\section{The data and the unknowns}

A plane-wave calculation returns an eigenvalue that depends on the kinetic-energy cutoff $E_c$. When the nuclei enter as bare Coulomb potentials, the approach to the limit is fixed by the wave function at the nuclei. With one nucleus of known charge per cell, a short scan at high cutoffs can therefore be inverted for two quantities: the converged eigenvalue $\varepsilon_\infty$ and the probability density $\rho_0=|\psi(0)|^2$ of the state at that nucleus.

We use Hartree atomic units, with lengths in bohr and energies in hartree (one hartree is 27.211 eV). The model is a body-centred cubic lattice of protons, of charge $Z=1$, in a uniform neutralising background at $r_s=1.5$ bohr. The primitive cell holds one proton and has the volume $\Omega=4\pi r_s^3/3=14.1$ bohr$^3$. An electron moves nonrelativistically in this fixed potential $V$, whose cell average is set to zero. We follow the lowest state at the zone centre, which is nondegenerate, and normalise it to one in the primitive cell.

The readings below were made for this exercise and are rounded to six decimals.

\begin{center}
\begin{tabular}{ccc}
\hline
$i$ & $E_c$ (Ha) & $\varepsilon_i$ (Ha) \\
\hline
1 & 250 & $-0.049188$ \\
2 & 500 & $-0.049268$ \\
3 & 1000 & $-0.049295$ \\
4 & 2000 & $-0.049307$ \\
\hline
\end{tabular}
\end{center}

We assume that each reading has an independent error of zero mean and standard deviation $\sigma=1$ $\mu$Ha, which stands for rounding and for scatter about a smooth curve. All inferred values belong to this model and these readings.

\section{The secular equation}

For Bloch vector $\mathbf k$, write $\mathbf K=\mathbf k+\mathbf G$, where $\mathbf G$ runs over the reciprocal lattice. Our Fourier convention is
\begin{equation}
\psi(\mathbf r)=\frac{1}{\sqrt\Omega}\sum_{\mathbf K}c_{\mathbf K}\,e^{i\mathbf K\cdot\mathbf r},
\qquad
\tilde\psi(\mathbf K)=\sqrt\Omega\,c_{\mathbf K}=\int_{\rm cell}\psi\,e^{-i\mathbf K\cdot\mathbf r}\,d^3r .
\end{equation}
With a nucleus at the origin, the eigenvalue problem of $H=-\frac12\nabla^2+V$ becomes
\begin{equation}
\frac{K^2}{2}\,c_{\mathbf K}-\frac{4\pi Z}{\Omega}\sum_{\mathbf K'\ne\mathbf K}\frac{c_{\mathbf K'}}{|\mathbf K-\mathbf K'|^2}=\varepsilon\,c_{\mathbf K}.
\label{eq:secular}
\end{equation}
The truncated basis keeps the waves with $K\le K_c=\sqrt{2E_c}$. Each wave occupies a volume $(2\pi)^3/\Omega$ of reciprocal space, so the smoothed number of basis functions is $N=\Omega K_c^3/(6\pi^2)$.

\section{From the cusp to the Fourier tail}

Near the nucleus the potential is $-Z/r$ plus a smooth function. Let the state start there as $C\,r^lY_{lm}(1+br)$, where the spherical harmonic $Y_{lm}$ is normalised to one on the unit sphere. In the Schr\"odinger equation the terms of order $r^{l-1}$ are $-(l+1)b$ from the kinetic energy and $-Z$ from the potential. They must cancel, which gives Kato's cusp condition:
\begin{equation}
\psi= C\,r^lY_{lm}\left(1-\frac{Zr}{l+1}+\dots\right).
\label{eq:cusp}
\end{equation}
For $l=0$ this reads $\psi=\psi(0)(1-Zr+\dots)$, a cone with its tip on the nucleus.

The transform of a smooth periodic function decays faster than any power of $K$, so a power-law tail comes from the points where $\psi$ is not smooth. The factor $r^lY_{lm}$ is a polynomial in the Cartesian coordinates. The first term of Eq.~\eqref{eq:cusp} that is not smooth is thus the one in $r^{l+1}Y_{lm}$.

To transform it, we insert a convergence factor $e^{-\lambda r}$ and expand the plane wave in spherical waves. The angular integral gives $4\pi(-i)^lY_{lm}(\hat{\mathbf K})$ times the spherical Bessel function $j_l(Kr)$. For the radial integral, start from the Laplace transform
\begin{equation}
\int_0^\infty r^{l+1}j_l(Kr)\,e^{-\lambda r}\,dr=\frac{2^l\,l!\,K^l}{(K^2+\lambda^2)^{l+1}} .
\end{equation}
Two derivatives with respect to $\lambda$ raise the power of $r$ to the required $l+3$. At $\lambda\to0$ they give $-2^{l+1}(l+1)!/K^{l+4}$. Multiplying by the cusp coefficient $-ZC/(l+1)$, we find for large $K$
\begin{equation}
\tilde\psi(\mathbf K)\simeq 4\pi(-i)^l\,2^{l+1}\,l!\;\frac{ZC\,Y_{lm}(\hat{\mathbf K})}{K^{l+4}} .
\label{eq:taill}
\end{equation}
For $l=0$ we have $CY_{00}=\psi(0)$, and therefore
\begin{equation}
\tilde\psi(\mathbf K)\simeq\frac{8\pi Z\,\psi(0)}{K^4}.
\label{eq:tail}
\end{equation}
Equation~\eqref{eq:secular} gives the same result directly. At large $K$, replace $|\mathbf K-\mathbf K'|^2$ by $K^2$, drop $\varepsilon$ beside $K^2/2$, and use $\sum c_{\mathbf K'}=\sqrt\Omega\,\psi(0)$.

With several nuclei in the cell, each adds such a term with the phase $e^{-i\mathbf K\cdot\mathbf R_a}$ of its position $\mathbf R_a$. In $|\tilde\psi|^2$, two nuclei a distance $d$ apart produce an interference term whose angular average is proportional to $\sin(Kd)/(Kd)$. By the Poisson summation formula, a sum over $\mathbf K$ differs from the integral $\Omega\int d^3K/(2\pi)^3$ by terms of the same kind, with $d$ the length of a lattice translation.

We take it as a premise that all these oscillating terms are averaged out. The eigenvalue, which changes in steps as shells of waves enter the basis, is then represented by a smooth curve, and the nuclei contribute additively. Our second premise is that $K_c$ is large compared with $Z$ and with the inverse distance between nuclei, so that the omitted coefficients follow the tail.

\section{From the tail to the eigenvalue error}

Split the converged state as $\psi=\phi+t$, where $\phi$ lies inside the cutoff and $t$ is the omitted tail. Since $(H-\varepsilon_\infty)(\phi+t)=0$, taking scalar products with $\phi$ and with $t$ gives
\begin{equation}
\langle\phi|H-\varepsilon_\infty|\phi\rangle=\langle t|H-\varepsilon_\infty|t\rangle .
\end{equation}
The Rayleigh quotient of $\phi$ thus exceeds $\varepsilon_\infty$ by $\langle t|H-\varepsilon_\infty|t\rangle/(1-\langle t|t\rangle)$. By Eq.~\eqref{eq:tail}, $\langle t|t\rangle$ is of order $K_c^{-5}$.

Diagonalisation lowers the energy further, because $\phi$ leaves a residual, the projection of $-Vt$ on the basis. Its components are of order $\int_{K_c}^\infty K^2K^{-2}K^{-4}\,dK\sim K_c^{-3}$. In second-order perturbation theory each contributes its square divided by an energy of order $K^2/2$. The sum over the basis is of order $K_c^{-6}\int_0^{K_c}dK=K_c^{-5}$. Through order $K_c^{-4}$, the error is therefore the kinetic plus the potential energy of the tail.

The kinetic part is the leading error per nucleus:
\begin{equation}
\Delta\varepsilon=\int_{K_c}^\infty\frac{4\pi K^2\,dK}{(2\pi)^3}\,\frac{K^2}{2}\,\frac{(8\pi Z)^2\rho_0}{K^8}
=\frac{16Z^2\rho_0}{3K_c^3}
=\frac{4\sqrt2}{3}\,\frac{Z^2\rho_0}{E_c^{3/2}} .
\label{eq:lead}
\end{equation}
In terms of the basis size this is $8Z^2\Omega\rho_0/(9\pi^2N)$, so halving the error takes twice as many plane waves. The same integral with Eq.~\eqref{eq:taill} gives, for a state that starts with angular momentum $l$,
\begin{equation}
\Delta\varepsilon_l=\frac{4^{l+1}(l!)^2Z^2|C|^2}{\pi(2l+3)}\,K_c^{-(2l+3)} .
\label{eq:errl}
\end{equation}

For the potential part at $l=0$, we integrate the kernel $-4\pi Z/|\mathbf K-\mathbf K'|^2$ between two tails, with the measure $d^3K\,d^3K'/(2\pi)^6$. Integrating $|\mathbf K-\mathbf K'|^{-2}$ over both directions gives $8\pi^2/(KK')$ times the logarithm in
\begin{equation}
\langle t|V|t\rangle=-\frac{2^5Z^3\rho_0}{\pi}\int_{K_c}^\infty\!\!\int_{K_c}^\infty\frac{dK\,dK'}{K^3K'^3}\,\ln\frac{K+K'}{|K-K'|}.
\end{equation}
Take twice the region $K'>K$ and put $K'=K/s$. The double integral becomes
\begin{equation}
2\int_{K_c}^\infty\frac{dK}{K^5}\int_0^1 s\,\ln\frac{1+s}{1-s}\,ds=\frac{1}{2}\,K_c^{-4},
\end{equation}
because the integral over $s$ equals one. Hence $\langle t|V|t\rangle=-16Z^3\rho_0/(\pi K_c^4)$. Adding Eq.~\eqref{eq:lead} gives the forward law, with a remainder of order $K_c^{-5}$:
\begin{equation}
\varepsilon(E_c)=\varepsilon_\infty+\rho_0\,x,
\qquad
x=\frac{16Z^2}{3K_c^3}\left(1-\frac{3Z}{\pi K_c}\right).
\label{eq:forward}
\end{equation}

The isolated hydrogen atom, with $\varepsilon_\infty=-1/2$ and $\rho_0=1/\pi$, provides a check. Enclose it in a sphere of assumed radius $R=10$ bohr and use the $M=30$ lowest waves $\sin(n\pi r/R)/r$. We set $K_c=(M+\frac12)\pi/R$, midway between the last wave kept and the first omitted. Diagonalisation gives an eigenvalue 1.69 mHa above $-1/2$. Equation~\eqref{eq:forward} predicts 1.74 mHa, and the leading term alone 1.93 mHa.

\section{First inversion: the exponent}

Before fitting Eq.~\eqref{eq:forward}, we ask which $l$ the readings indicate. Suppose that the error falls as $K_c^{-p}$. The differences $D_1=\varepsilon_1-\varepsilon_2$ and $D_2=\varepsilon_2-\varepsilon_3$ do not contain $\varepsilon_\infty$, and their ratio does not contain the amplitude. Since $E_c$ doubles between readings, $D_1/D_2=2^{p/2}$, or
\begin{equation}
p=\frac{2}{\ln2}\,\ln\frac{D_1}{D_2}.
\label{eq:p}
\end{equation}
Errors $\delta_i$ in the readings change $\ln(D_1/D_2)$, to first order, by $(\delta_1-\delta_2)/D_1-(\delta_2-\delta_3)/D_2$. The middle reading enters both differences, so we collect its two terms before adding variances:
\begin{equation}
\sigma_p=\frac{2\sigma}{\ln2}\left[\frac1{D_1^2}+\left(\frac1{D_1}+\frac1{D_2}\right)^2+\frac1{D_2^2}\right]^{1/2}.
\end{equation}
With $D_1=80$ $\mu$Ha and $D_2=27$ $\mu$Ha, we obtain $p=3.13\pm0.18$. Error-free values from Eq.~\eqref{eq:forward} would give 2.96 in Eq.~\eqref{eq:p}, which agrees within two standard deviations. For $l=1$, Eq.~\eqref{eq:errl} requires $p=5$, which lies 10 standard deviations away. The readings thus indicate a state that is nonzero at the nucleus.

\section{Second inversion: the limit and the density}

The leading term contains the product $Z^2\rho_0$, so we supply $Z=1$ and solve for $\rho_0$. Equation~\eqref{eq:forward} is then a straight line in $x$, with intercept $\varepsilon_\infty$ and slope $\rho_0$. Let $\bar x$ be the mean of the four $x_i$, and let $S=\sum_i(x_i-\bar x)^2$. Minimising $\chi^2=\sum_i(\varepsilon_i-\varepsilon_\infty-\rho_0x_i)^2/\sigma^2$ gives the estimates
\begin{equation}
\hat\rho_0=\sum_i w_i\varepsilon_i,
\qquad
\hat\varepsilon_\infty=\sum_i\left(\frac{1}{4}-\bar x\,w_i\right)\varepsilon_i,
\qquad
w_i=\frac{x_i-\bar x}{S}.
\label{eq:fit}
\end{equation}
Both are linear in the readings, so the errors $\delta_i$ pass through with the same weights. For independent errors the variance of a weighted sum is $\sigma^2$ times the sum of the squared weights. Using $\sum w_i=0$ and $\sum w_i^2=1/S$, we find
\begin{equation}
\sigma_\rho^2=\frac{\sigma^2}{S},
\qquad
\sigma_\varepsilon^2=\sigma^2\left(\frac{1}{4}+\frac{\bar x^2}{S}\right),
\qquad
\mathrm{cov}(\hat\varepsilon_\infty,\hat\rho_0)=-\frac{\sigma^2\bar x}{S}.
\end{equation}
The residuals in the following table are the readings minus the fitted line.

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $K_c$ (bohr$^{-1}$) & $N$ (thousands) & $x_i$ ($\mu$Ha bohr$^3$) & residual ($\mu$Ha) \\
\hline
1 & 22.36 & 2.7 & 456.7 & $0.05$ \\
2 & 31.62 & 7.5 & 163.6 & $-0.44$ \\
3 & 44.72 & 21.4 & 58.4 & $1.10$ \\
4 & 63.25 & 60.4 & 20.8 & $-0.71$ \\
\hline
\end{tabular}
\end{center}

The inferred parameters are
\begin{equation}
\hat\varepsilon_\infty=(-49.3119\pm0.0007)\ \mathrm{mHa},
\qquad
\hat\rho_0=(0.271\pm0.003)\ \mathrm{bohr}^{-3}.
\end{equation}
The fit has $\chi^2=1.9$, against an expectation of two for four readings and two parameters. The correlation coefficient of the estimates is $-0.72$; it is negative because a steeper line through the mean of the data has a lower intercept.

The density at the proton is $\Omega\hat\rho_0=3.83\pm0.04$ times the cell average. According to the fit, the highest cutoff still leaves a truncation error of 5.6 $\mu$Ha, whereas the extrapolated limit has a standard deviation of 0.72 $\mu$Ha.

\section{Errors in the forward law}

An error in the law shifts the estimates without having to show in the residuals. Repeat the fit with the leading term alone, replacing $x_i$ by $u_i=16Z^2/(3K_{c,i}^3)$. The result is $\hat\rho_0=0.259$ bohr$^{-3}$ with $\chi^2=2.1$. The density has dropped by 4.2 standard deviations, while $\chi^2$ has changed by less than one and the limit by less than $\sigma_\varepsilon$. These readings cannot distinguish the two laws, so the term in $K_c^{-4}$ has to come from the derivation.

The remainder of Eq.~\eqref{eq:forward} can be treated with the weights of Eq.~\eqref{eq:fit}. Write it as $\delta_i=\beta\rho_0u_iZ^2/K_{c,i}^2$, with an unknown pure number $\beta$. It biases the density by
\begin{equation}
\frac{\delta\rho_0}{\rho_0}=\beta\sum_i\frac{w_iu_iZ^2}{K_{c,i}^2}=0.22\,\beta\ \%.
\end{equation}
This bias stays below the statistical error of 1.1\% provided that $|\beta|<4.8$.

\section{Choosing a cutoff}

For a tolerance $\tau$ on the eigenvalue, solve $\hat\rho_0\,x(K_c)=\tau$. With $g=3Z/(\pi K_c)$, the logarithmic slope of $x$ is $d\ln x/d\ln K_c=-(3-4g)/(1-g)$. Since $E_c\propto K_c^2$, the statistical error of the density carries over to the required cutoff as
\begin{equation}
\frac{\sigma_{E_c}}{E_c}=\frac{2(1-g)}{3-4g}\,\frac{\sigma_\rho}{\hat\rho_0}.
\end{equation}
For $\tau=1$ meV, the hydrogen lattice needs $E_c=(568\pm4)$ Ha.

How fast does the error fall towards this tolerance as the cutoff rises? On logarithmic axes, the four readings minus $\hat\varepsilon_\infty$ follow the fitted law $\hat\rho_0x$, drawn for $Z=1$ and $\hat\rho_0=0.271$ bohr$^{-3}$, with a slope close to $-3/2$, whereas the $E_c^{-5/2}$ law of an $l=1$ state, drawn through the first reading, falls too steeply. The fitted curve crosses the tolerance $\tau=36.7$ $\mu$Ha at $E_c=568$ Ha, just beyond the second reading.

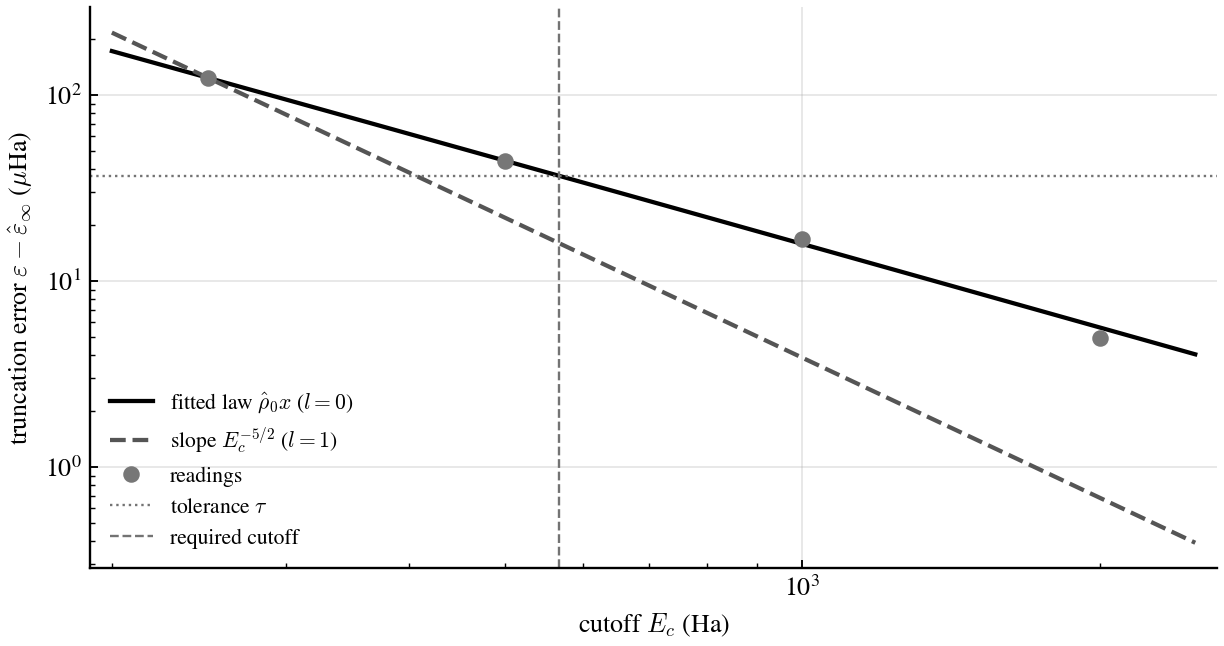

To scale to other nuclei, take as a model a hydrogen-like $1s$ state, for which $\rho_0=Z^3/\pi$. Equation~\eqref{eq:lead} then requires
\begin{equation}
E_c=\frac12\left(\frac{16Z^5}{3\pi\tau}\right)^{2/3}\propto Z^{10/3}.
\end{equation}
For $Z=14$, the charge of a silicon nucleus, the same tolerance takes 4.3 million hartree. A local pseudopotential that is smooth at the nucleus has no $-Z/r$ term, so the cusp in Eq.~\eqref{eq:cusp} vanishes, and with it this $E_c^{-3/2}$ contribution to the error.